# Fewest-switches hopping: limits and scaling

**Student:** The amplitudes already give the populations. What fixes a hopping probability?

**Lecturer:** Take two real orthonormal adiabatic states with energies $E_k$ and coupling $\mathbf d_{kj}=\langle k|\nabla j\rangle=-\mathbf d_{jk}$. Let $N$ trajectories start alike and follow one prescribed nuclear path, with velocity $\mathbf v$ unchanged by hops, so that they share the amplitudes $c_k$. With $j\ne k$, the Schrödinger equation reads

$$i\hbar\dot c_k=E_kc_k-i\hbar\,\mathbf v\cdot\mathbf d_{kj}\,c_j .$$

The populations $\rho_k=|c_k|^2$ therefore obey

$$\dot\rho_k=-J_{kj},\qquad J_{kj}=2\,\mathrm{Re}(c_k^*c_j\,\mathbf v\cdot\mathbf d_{kj})=-J_{jk}.$$

Demand that the expected fraction $N_k/N$ on state $k$ equal $\rho_k$. To first order in the step $\Delta t$, the hopping probabilities must satisfy $\rho_kg_{k\to j}-\rho_jg_{j\to k}=J_{kj}\Delta t$.

**Student:** That is one equation for two unknowns.

**Lecturer:** Both products are non-negative, and their sum counts the hops per trajectory. The sum is smallest when one of them vanishes:

$$\boxed{g_{k\to j}=\max\left[0,\frac{2\Delta t\,\mathrm{Re}(c_k^*c_j\,\mathbf v\cdot\mathbf d_{kj})}{|c_k|^2}\right]}$$

The hopping rate is $\Gamma=g/\Delta t$, and the mean number of hops is $n=\int|J_{21}|\,dt$.

**Student:** But the coupling diverges at a conical intersection. What sets the scale there?

**Lecturer:** Model ethylene by a twist $\theta$ and a pyramidalization angle $q$, both measured from an assumed intersection. In a fixed diabatic basis, with Pauli matrices $\sigma_z$ and $\sigma_x$, take

$$H=\kappa\theta\,\sigma_z+\lambda q\,\sigma_x,\qquad\theta=\Omega t,$$

with $\kappa,\lambda,\Omega,q$ positive constants. Start in the upper state, $k=2$, at $t\to-\infty$. The energy $\lambda q$, the sweep rate $\kappa\Omega$ and $\hbar$ give a time scale and one independent dimensionless group:

$$\tau=\frac{\lambda q}{\kappa\Omega},\qquad\gamma=\frac{\lambda^2q^2}{\hbar\kappa\Omega}.$$

Put $s=t/\tau$, $w=\sqrt{1+s^2}$ and $\varphi=\pi/2+\arctan s$. The energies are $E_{2,1}=\pm\lambda qw$, with states $|2\rangle=(\sin\frac\varphi2,\cos\frac\varphi2)$ and $|1\rangle=(-\cos\frac\varphi2,\sin\frac\varphi2)$. Hence $\mathbf v\cdot\mathbf d_{21}=1/(2\tau w^2)$. Its height diverges as $q\to0$, but its time integral stays $\pi/2$. The ratio $r=c_1/c_2$ obeys

$$\frac{dr}{ds}=2i\gamma wr+\frac{1+r^2}{2w^2},\qquad\Gamma_{2\to1}=\frac{\max(0,\mathrm{Re}\,r)}{\tau w^2}.$$

**Student:** Then try a fast twist or a near hit, $\gamma\ll1$.

**Lecturer:** Setting $\gamma=0$ gives $r=\tan(\varphi/2)=s+w$. The population $\rho_2=\cos^2(\varphi/2)$ falls monotonically from one to zero, so each trajectory hops once. The rate is $(s+w)/(\tau w^2)$, with its peak $3\sqrt3/(4\tau)$ at $s=1/\sqrt3$.

**Student:** With a correction of order $\gamma$, presumably?

**Lecturer:** At the crossing it is of order $\sqrt\gamma$. The diabatic amplitudes $(a,b)$ obey $i\,da/ds=\gamma(sa+b)$ and $i\,db/ds=\gamma(a-sb)$. Starting from $b=e^{i\gamma s^2/2}$, one iteration gives

$$a\simeq-i\gamma\,e^{-i\gamma s^2/2}\int_{-\infty}^s e^{i\gamma u^2}du .$$

This Fresnel integral yields $a(0)\simeq\frac12\sqrt{\pi\gamma}\,e^{-i\pi/4}$. At $s=0$ we have $r=(b-a)/(b+a)$, so

$$\Gamma_{2\to1}(0)\simeq\frac1\tau\left(1-\sqrt{\frac{\pi\gamma}2}\right).$$

As $s\to\infty$, a fraction $|a|^2\simeq\pi\gamma$ remains on the upper state.

**Student:** And for $\gamma\gg1$ the motion is adiabatic, so nothing hops.

**Lecturer:** Solve for $r$ order by order in $1/\gamma$ at fixed $s$:

$$r\simeq\frac{i}{4\gamma w^3}-\frac{3s}{8\gamma^2w^6}+\frac{i(11-60s^2)}{64\gamma^3w^9}.$$

For $s<0$, trajectories hop down at the leading rate $3|s|/(8\gamma^2\tau w^8)$. The lower population, $\rho_1=|r|^2/(1+|r|^2)\simeq1/(16\gamma^2w^6)$, peaks at $s=0$. At fixed $s>0$ they hop back at the rate $-\dot\rho_1/\rho_1\simeq6s/(\tau w^2)$; this leading term has its peak $3/\tau$ at $s=1$. Counting both directions gives the asymptotic series

$$n\simeq2\rho_1(0)\simeq\frac1{8\gamma^2}+\frac{21}{128\gamma^4}.$$

**Student:** A power law? The Landau–Zener formula is exponential.

**Lecturer:** For this infinite linear sweep it gives the final lower population $P=e^{-\pi\gamma}$, which reproduces our $1-\pi\gamma$ at small $\gamma$. But $P$ measures the net transfer, while $n$ also counts round trips.

To see the round trips, compare the lower population at the crossing, $\rho_1(0)$, taken from the exact solution of the amplitude equations, with its final value $P$ as $\gamma$ varies. At small $\gamma$, $P$ is the larger, so net downward transfer continues after $s=0$. At large $\gamma$, $\rho_1(0)$ approaches the power law $1/(16\gamma^2)$ while $P$ falls exponentially far below it: nearly all the population that is in the lower state at the crossing returns to the upper one.

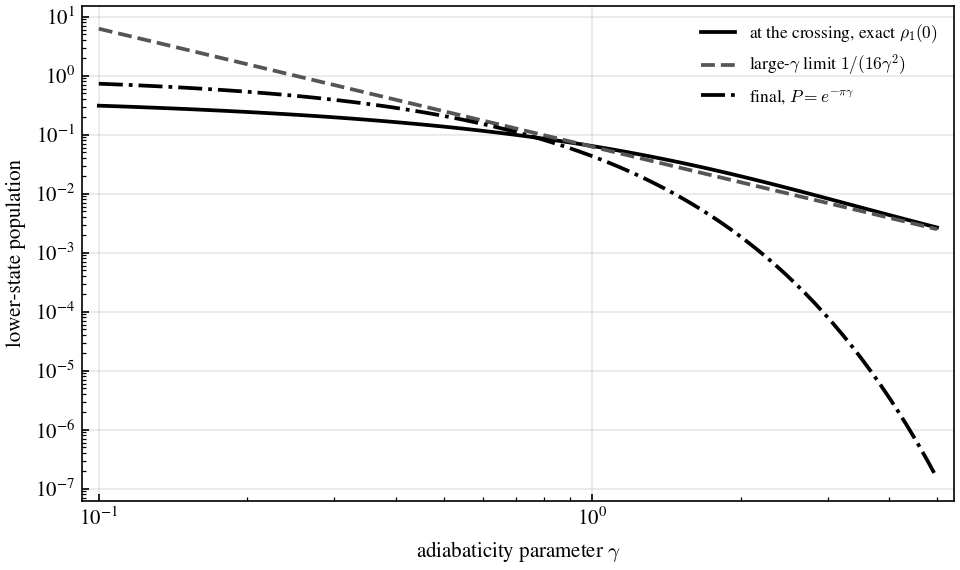

**Student:** Where do the regimes meet?

**Lecturer:** The correction to $\Gamma_{2\to1}(0)$ equals its leading term at $\gamma=2/\pi$, and the correction to $n$ does so at $\gamma=\sqrt{21}/4$. The outcome itself crosses over at $P=1/2$, that is, at $\gamma=\ln2/\pi$, or

$$q_*=\frac1\lambda\sqrt{\frac{\hbar\kappa\Omega\ln2}{\pi}}.$$

At fixed twisting energy $I\Omega^2/2$, with $I$ the moment of inertia, $q_*\propto I^{-1/4}$. Doubling $I$ multiplies $q_*$ by 0.841.

**Student:** You have left out a second parameter, $\Delta t/\tau$.

**Lecturer:** While the flow is one-way, the fraction leaving in a step is $1-\exp(-\int\Gamma\,dt)$. At a peak of $\Gamma$ this is $g-g^2/2+O(\Delta t^3)$, so the rule overshoots by the relative amount $g/2$. In the small-$\gamma$ limit, $g$ at $s=1/\sqrt3$ reaches one when $\Delta t=4\tau/(3\sqrt3)$; in the large-$\gamma$ limit, $g$ at $s=1$ does so when $\Delta t=\tau/3$. For longer steps it is no longer a probability, so the step must shrink in proportion to $q$ near the intersection.

**Student:** Give me numbers.

**Lecturer:** Assume $\kappa$ = 2 eV/rad, $\lambda$ = 2 eV/rad and $\Omega$ = 0.02 rad/fs. The model then has $q_*$ = 0.0381 rad, and three paths give:

| $q$ (rad) | $\tau$ (fs) | $\gamma$ | $P$ |
|---|---|---|---|
| 0.01 | 0.500 | 0.0152 | 0.953 |
| 0.04 | 2 | 0.243 | 0.466 |
| 0.2 | 10 | 6.08 | 5.1 × 10⁻⁹ |

On the first path, the leading correction lowers the rate at $s=0$ by 15 percent, and keeping the $\gamma=0$ peak of $g$ below 0.1 requires $\Delta t$ below 0.038 fs. The second path lies near the crossover. On the third, the series gives 0.0035 hops per trajectory, more than a thousand times $P$: nearly every downward hop is undone.